## Lambert-function solution of the linearised charge-voltage relation

The electron charge at a point of a transistor channel depends on the gate voltage and on the local channel voltage. Gauss's law and Boltzmann statistics supply two equations for this charge and the surface potential. Linearising the first equation makes the pair solvable in closed form. The solution is derived here for an n-channel device and then evaluated at the drain end in deep saturation.

### Premises and conventions

All potentials are measured from the neutral p-type bulk. The coordinate $y$ runs from the oxide interface into the silicon, and $x$ runs from source to drain. The elementary charge is $e>0$, and $\phi_t=k_BT/e$ is the thermal voltage. Charges and capacitances are taken per unit area. The electron charge $Q_i$ is negative, so its magnitude $|Q_i|$ is used throughout.

1. The bulk is uniformly doped with a fully ionised acceptor density $N_A$. Its permittivity is $\varepsilon_s$ and its intrinsic carrier density is $n_i$. The Fermi potential is $\phi_F=\phi_t\ln(N_A/n_i)$.
2. The channel is long enough for the vertical electrostatics to be solved separately at each $x$. This gradual-channel premise is applied up to the drain end.
3. The gate is an ideal electrode with flat-band voltage $V_{FB}$. The oxide capacitance is $C_{ox}$.
4. The electrons form a thin sheet that carries no potential drop in the charge balance. Below it lies a fully depleted layer with surface potential $\psi_s>0$.
5. Electrons obey Boltzmann statistics. The channel voltage $V$ is the separation between the electron quasi-Fermi potential and the bulk Fermi potential. It depends on $x$ and is constant across the sheet.
6. For counting the electrons in the sheet, the potential falls linearly with depth. The slope is the depletion field at the pinch-off surface potential $\psi_P$ defined below.

### Charge balance

Let the depleted layer have width $w$. Poisson's equation in it is $\psi''=eN_A/\varepsilon_s$, with $\psi=\psi'=0$ at $y=w$. Two integrations give

$$
\psi(y)=\frac{eN_A}{2\varepsilon_s}(w-y)^2,\qquad \psi_s=\frac{eN_Aw^2}{2\varepsilon_s}.
$$

The magnitude of the depletion charge is therefore

$$
|Q_b|=eN_Aw=\sqrt{2\varepsilon_s eN_A\psi_s}=\gamma C_{ox}\sqrt{\psi_s},\qquad
\gamma=\frac{\sqrt{2\varepsilon_s eN_A}}{C_{ox}} .
$$

The oxide voltage, corrected for flat band, is $V_G-V_{FB}-\psi_s$. Gauss's law equates the corresponding gate charge to the total charge magnitude in the silicon, $|Q_i|+|Q_b|$. Hence

$$
|Q_i|=C_{ox}\left(V_G-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}\right). \tag{1}
$$

The pinch-off surface potential $\psi_P$ is the value of $\psi_s$ at which the right side of (1) vanishes. With $U=V_G-V_{FB}>0$, it satisfies $\psi_P+\gamma\sqrt{\psi_P}=U$. This is a quadratic equation for $\sqrt{\psi_P}$, whose positive root is

$$
\sqrt{\psi_P}=\sqrt{U+\frac{\gamma^2}{4}}-\frac{\gamma}{2}.
$$

Squaring gives

$$
\psi_P=U+\frac{\gamma^2}{2}-\gamma\sqrt{U+\frac{\gamma^2}{4}}. \tag{2}
$$

Thus $\psi_P$ is fixed by the gate voltage and does not depend on $V$.

### Linearisation of the inversion charge

The derivative of (1) with respect to $\psi_s$ is $-C_{ox}[1+\gamma/(2\sqrt{\psi_s})]$. Its value at $\psi_P$ defines the slope factor

$$
n=1+\frac{\gamma}{2\sqrt{\psi_P}} . \tag{3}
$$

The tangent to (1) at $\psi_P$ is the linearised charge balance

$$
|Q_i|=nC_{ox}(\psi_P-\psi_s). \tag{4}
$$

The part left out can be written in closed form. Subtract (4) from (1), and use $U=\psi_P+\gamma\sqrt{\psi_P}$:

$$
\begin{aligned}
\frac{\Delta Q}{C_{ox}}
&=\gamma\left(\sqrt{\psi_P}-\sqrt{\psi_s}\right)-\frac{\gamma(\psi_P-\psi_s)}{2\sqrt{\psi_P}}\\
&=\frac{\gamma\left(\sqrt{\psi_P}-\sqrt{\psi_s}\right)^2}{2\sqrt{\psi_P}}. 
\end{aligned}\tag{5}
$$

The second line follows from the factorisation $\psi_P-\psi_s=(\sqrt{\psi_P}-\sqrt{\psi_s})(\sqrt{\psi_P}+\sqrt{\psi_s})$. The remainder is non-negative, so at a given surface potential the tangent never exceeds the charge in (1).

### Electron statistics in the sheet

In the neutral bulk the equilibrium electron density is $n_i^2/N_A=N_A\exp(-2\phi_F/\phi_t)$. Raising the electrostatic potential by $\psi$ and the quasi-Fermi separation by $V$ multiplies this density by $\exp[(\psi-V)/\phi_t]$. The local density is therefore

$$
N_e(y)=N_A\exp\left(\frac{\psi(y)-2\phi_F-V}{\phi_t}\right).
$$

By premise 6, $\psi(y)=\psi_s-F_Py$, where the depletion field at pinch-off is

$$
F_P=\frac{eN_Aw_P}{\varepsilon_s}=\sqrt{\frac{2eN_A\psi_P}{\varepsilon_s}} ,
$$

and $w_P$ is the depletion width at $\psi_s=\psi_P$. The exponential decays over the depth $\phi_t/F_P$. Extending the integral over the sheet to infinity gives

$$
\begin{aligned}
|Q_i|&=e\int_0^\infty N_e(y)\,dy\\
&=\frac{eN_A\phi_t}{F_P}\exp\left(\frac{\psi_s-2\phi_F-V}{\phi_t}\right).
\end{aligned}
$$

The prefactor simplifies with the definitions of $\gamma$ and $n$:

$$
\frac{eN_A\phi_t}{F_P}
=\phi_t\frac{\sqrt{2\varepsilon_s eN_A}}{2\sqrt{\psi_P}}
=\frac{\gamma C_{ox}\phi_t}{2\sqrt{\psi_P}}
=(n-1)C_{ox}\phi_t .
$$

The statistical relation is thus

$$
|Q_i|=(n-1)C_{ox}\phi_t\exp\left(\frac{\psi_s-2\phi_F-V}{\phi_t}\right). \tag{6}
$$

### Elimination of the surface potential

Define the dimensionless charge

$$
q=\frac{|Q_i|}{2nC_{ox}\phi_t}. \tag{7}
$$

Equation (4) then reads $\psi_s=\psi_P-2\phi_tq$. Substitute this into (6), and divide by $2nC_{ox}\phi_t$:

$$
q=\frac{n-1}{2n}\exp\left(\frac{\psi_P-2\phi_F-V}{\phi_t}\right)\exp(-2q).
$$

Every factor is positive, so the logarithm may be taken:

$$
2q+\ln q=\frac{\psi_P-2\phi_F-V}{\phi_t}-\ln\frac{2n}{n-1}.
$$

The last term is independent of $V$. It is absorbed into the pinch-off voltage by the convention

$$
V_P=\psi_P-2\phi_F-\phi_t\ln\frac{2n}{n-1}. \tag{8}
$$

With $u=(V_P-V)/\phi_t$, the charge-voltage relation becomes

$$
2q+\ln q=u=\frac{V_P-V}{\phi_t}. \tag{9}
$$

The linear term comes from the fall of surface potential that accompanies the sheet charge. The logarithm comes from Boltzmann statistics.

### Solution by the Lambert function

The left side of (9) has derivative $2+1/q>0$. It tends to $-\infty$ as $q\to0^+$ and to $+\infty$ as $q\to\infty$. Hence (9) has exactly one positive solution for each real $u$.

Exponentiate (9) and multiply by 2:

$$
q\,\exp(2q)=\exp(u)\quad\Longrightarrow\quad (2q)\exp(2q)=2\exp(u).
$$

The Lambert function is defined by $W(z)\exp[W(z)]=z$. For $z>0$, a real solution must be positive, because $W\exp(W)$ has the sign of $W$. On positive $W$ this product increases strictly from 0, so the real solution is unique. It belongs to the principal branch $W_0$. Therefore $2q=W_0(2\exp u)$, and

$$
\boxed{\;q=\frac12W_0\!\left[2\exp\left(\frac{V_P-V}{\phi_t}\right)\right]\;} \tag{10}
$$

In physical units,

$$
|Q_i|=nC_{ox}\phi_t\,W_0\!\left[2\exp\left(\frac{V_P-V}{\phi_t}\right)\right]. \tag{11}
$$

At $V=V_P$ the dimensionless charge is $q=W_0(2)/2=$ 0.426. The pinch-off voltage in (8) therefore marks a finite charge. If the logarithm in (8) is kept out of the voltage reference, the same solution reads

$$
q=\frac12W_0\!\left[\frac{n-1}{n}\exp\left(\frac{\psi_P-2\phi_F-V}{\phi_t}\right)\right].
$$

The factor in front of the exponential thus depends on the convention chosen for $V_P$.

### Slope and limiting forms

Differentiating (9) at fixed gate voltage gives $(2+1/q)\,dq=-dV/\phi_t$, or

$$
\frac{dq}{dV}=-\frac{1}{\phi_t}\frac{q}{1+2q}. \tag{12}
$$

Multiplying by $2nC_{ox}\phi_t$ and taking the reciprocal gives

$$
\left(-\frac{\partial |Q_i|}{\partial V}\right)^{-1}
=\frac{1}{nC_{ox}}+\frac{\phi_t}{|Q_i|}.
$$

The response to the channel voltage is that of two capacitances in series, $nC_{ox}$ and $|Q_i|/\phi_t$. The first is the smaller when $q>1/2$, and the second is the smaller when $q<1/2$.

**Large charge.** For $u\ge2$, monotonicity gives $q\ge1$, because the left side of (9) equals 2 at $q=1$. Then $\ln q\ge0$, and (9) gives $2q\le u$. Inserting $q\le u/2$ into $2q=u-\ln q$ gives a lower bound as well:

$$
u-\ln\frac u2\le 2q\le u. \tag{13}
$$

The upper bound is the linear law $|Q_i|=nC_{ox}(V_P-V)$.

**Small charge.** Write (9) as $q=\exp(u)\exp(-2q)$. Since $1-2q\le\exp(-2q)\le1$,

$$
\frac{\exp(u)}{1+2\exp(u)}\le q\le\exp(u). \tag{14}
$$

The left bound follows from $q\ge\exp(u)(1-2q)$ after the terms in $q$ are collected. Both bounds approach $\exp(u)$ as $u\to-\infty$. Inserting $q=\exp(u)+O(\exp(2u))$ into $\exp(-2q)$ supplies the next term:

$$
q=\exp(u)-2\exp(2u)+O(\exp(3u)). \tag{15}
$$

### Effect of the linearisation on the charge

The linearised solution can be compared with the solution of the unlinearised pair (1) and (6). Let $s=(\psi_P-\psi_s)/\phi_t$ and

$$
K=(n-1)\exp\left(\frac{\psi_P-2\phi_F-V}{\phi_t}\right).
$$

The linearised pair (4) and (6) reads $ns=K\exp(-s)$, with solution $s=2q$. By (5), the unlinearised pair reads

$$
ns\,[1+\rho(s)]=K\exp(-s),\qquad
\rho(s)=\frac{\gamma(\sqrt{\psi_P}-\sqrt{\psi_s})^2}{2n\phi_ts\sqrt{\psi_P}}\ge0 .
$$

Since $\sqrt{\psi_P}-\sqrt{\psi_s}=\phi_ts/(\sqrt{\psi_P}+\sqrt{\psi_s})\le\phi_ts/\sqrt{\psi_P}$, equation (3) gives

$$
\rho(s)\le\frac{n-1}{n}\frac{\phi_ts}{\psi_P}.
$$

Let $\hat s$ solve the unlinearised equation, and let $\hat q$ be its dimensionless charge. The left side of that equation is the charge (1) divided by $C_{ox}\phi_t$, so it increases with $s$. It also lies on or above $ns$, while the right side decreases. The crossing therefore occurs at $\hat s\le2q$, provided that $2\phi_tq<\psi_P$ keeps the surface potential positive.

The statistical relation gives $\hat q=K\exp(-\hat s)/(2n)\ge K\exp(-2q)/(2n)=q$. The charge balance gives $\hat q=\hat s[1+\rho(\hat s)]/2$, and the bounds on $\rho$ and $\hat s$ then limit it from above. Together,

$$
q\le\hat q\le q\left[1+\frac{2(n-1)}{n}\frac{\phi_tq}{\psi_P}\right]. \tag{16}
$$

The relative change caused by linearisation vanishes at least in proportion to $q$ as $q\to0$. This is the limit approached at the drain when $V_D$ rises at fixed gate voltage.

### Drain charge and saturation current

Let the source be tied to the bulk, so that $V=0$ at the source and $V=V_D$ at the drain. The corresponding charges are

$$
q_S=\frac12W_0\!\left[2\exp\left(\frac{V_P}{\phi_t}\right)\right],\qquad
q_D=\frac12W_0\!\left[2\exp\left(\frac{V_P-V_D}{\phi_t}\right)\right].
$$

Deep saturation here means $\exp[(V_P-V_D)/\phi_t]\ll1$. By (15), the leading drain charge is then

$$
|Q_{i,D}|\simeq2nC_{ox}\phi_t\exp\left(-\frac{V_D-V_P}{\phi_t}\right). \tag{17}
$$

To find what this charge does to the current, add the premises of a constant electron mobility $\mu$, channel width $W$, channel length $L$ and no generation or recombination. The drain current is $I=\mu W|Q_i|\,dV/dx$ and is independent of $x$. Integration along the channel, with $dV=-\phi_t(2+1/q)\,dq$ from (12), gives

$$
\begin{aligned}
I&=\mu\frac WL\int_0^{V_D}|Q_i|\,dV\\
&=2n\mu C_{ox}\phi_t^2\frac WL\int_{q_D}^{q_S}(2q+1)\,dq\\
&=2n\mu C_{ox}\phi_t^2\frac WL\left[(q_S^2+q_S)-(q_D^2+q_D)\right]. 
\end{aligned}\tag{18}
$$

For $V_D\to\infty$, $q_D\to0$ and the current tends to its saturation value $I_{sat}$. At finite $V_D$ the relative shortfall is

$$
\frac{I_{sat}-I}{I_{sat}}=\frac{q_D^2+q_D}{q_S^2+q_S}. \tag{19}
$$

Differentiating the first line of (18) with respect to its upper limit gives the output conductance

$$
\frac{\partial I}{\partial V_D}=\mu\frac WL|Q_{i,D}|. \tag{20}
$$

Within these premises, the drain charge sets the slope of the output characteristic. By (17), this slope falls exponentially with drain voltage in deep saturation.

### Numerical illustration: a silicon transistor in deep saturation

Consider a model n-channel transistor at 300 K with an acceptor density of 10¹⁷ cm$^{-3}$ and an oxide thickness of 5 nm. The gate voltage is 1.2 V, the drain voltage is 1.0 V, and the source is tied to the bulk. The static relative permittivity of silicon is 11.7, a compiled value (Ioffe Institute) for the same temperature. The model uses an assumed relative oxide permittivity of 4, an assumed intrinsic density of 10¹⁰ cm$^{-3}$ and an assumed flat-band voltage of −0.9 V. With $C_{ox}=\varepsilon_{ox}/t_{ox}$, where $\varepsilon_{ox}$ is the oxide permittivity and $t_{ox}$ its thickness, the steps are as follows.

| Quantity | Source | Value |
|---|---|---|
| $\phi_t$ | $k_BT/e$ | 25.9 mV |
| $\gamma^2$ | definition of $\gamma$ | 0.0662 V |
| $\psi_P$ | (2) | 1.76 V |
| $n$ | (3) | 1.10 |
| $2\phi_F$ | premise 1 | 0.833 V |
| $V_P$ | (8) | 0.845 V |
| $u_D=(V_P-V_D)/\phi_t$ | (9) | −6.00 |
| $2\exp(u_D)$ | argument of $W_0$ | 0.00495 |
| $q_D$ | (10) | 0.00246 |

Restoring the units by (7), the drain charge corresponds to an electron sheet density of

$$
\frac{|Q_{i,D}|}{e}=\frac{2nC_{ox}\phi_tq_D}{e},
$$

which is 6.18 × 10⁸ cm$^{-2}$. The leading exponential (17) exceeds this value by 0.49 percent. The upper bound in (16) limits the relative change from linearisation to 6.4 × 10⁻⁶.

How far above $V_P$ must the drain voltage lie before the leading exponential (17) describes the drain charge? The figure compares it with the Lambert solution (11) as $V_D$ varies, with the gate voltage held at 1.2 V and the temperature, doping, oxide and flat-band voltage of the model transistor unchanged. At $V_D=V_P$ the exponential is too large by a factor of 2.35, but the curves merge as $V_D$ rises, and at $4\phi_t$ above $V_P$ the excess is only 3.6 percent.

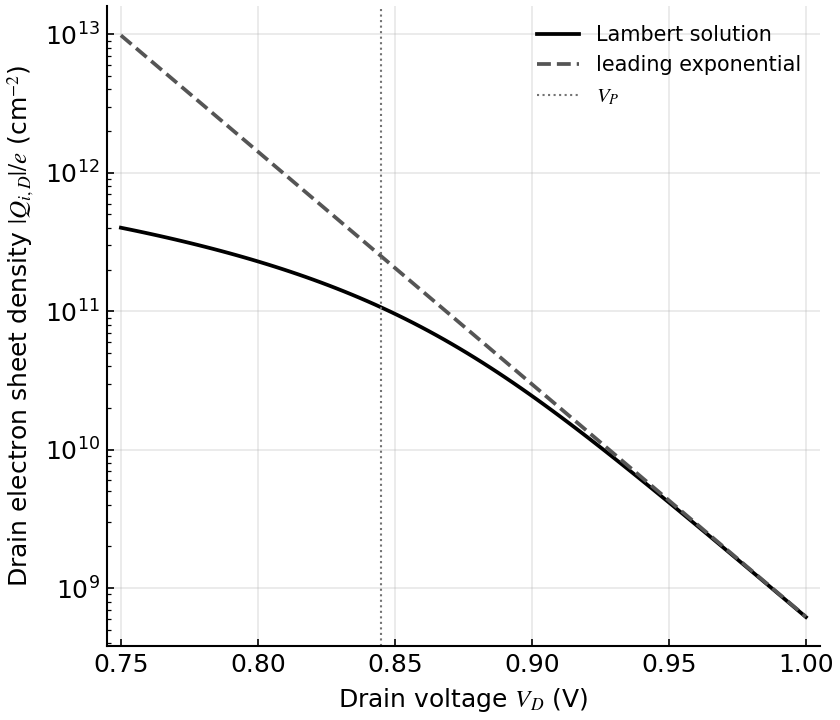

At the source, (10) gives $q_S=$ 15.0, and the linearised surface potential $\psi_P-2\phi_tq_S$ is 0.984 V, which is positive as premise 4 requires. Equation (19) then gives a relative current shortfall of 1.0 × 10⁻⁵. The model transistor thus retains a finite electron charge at its drain, while its current differs from the saturation value by this fraction.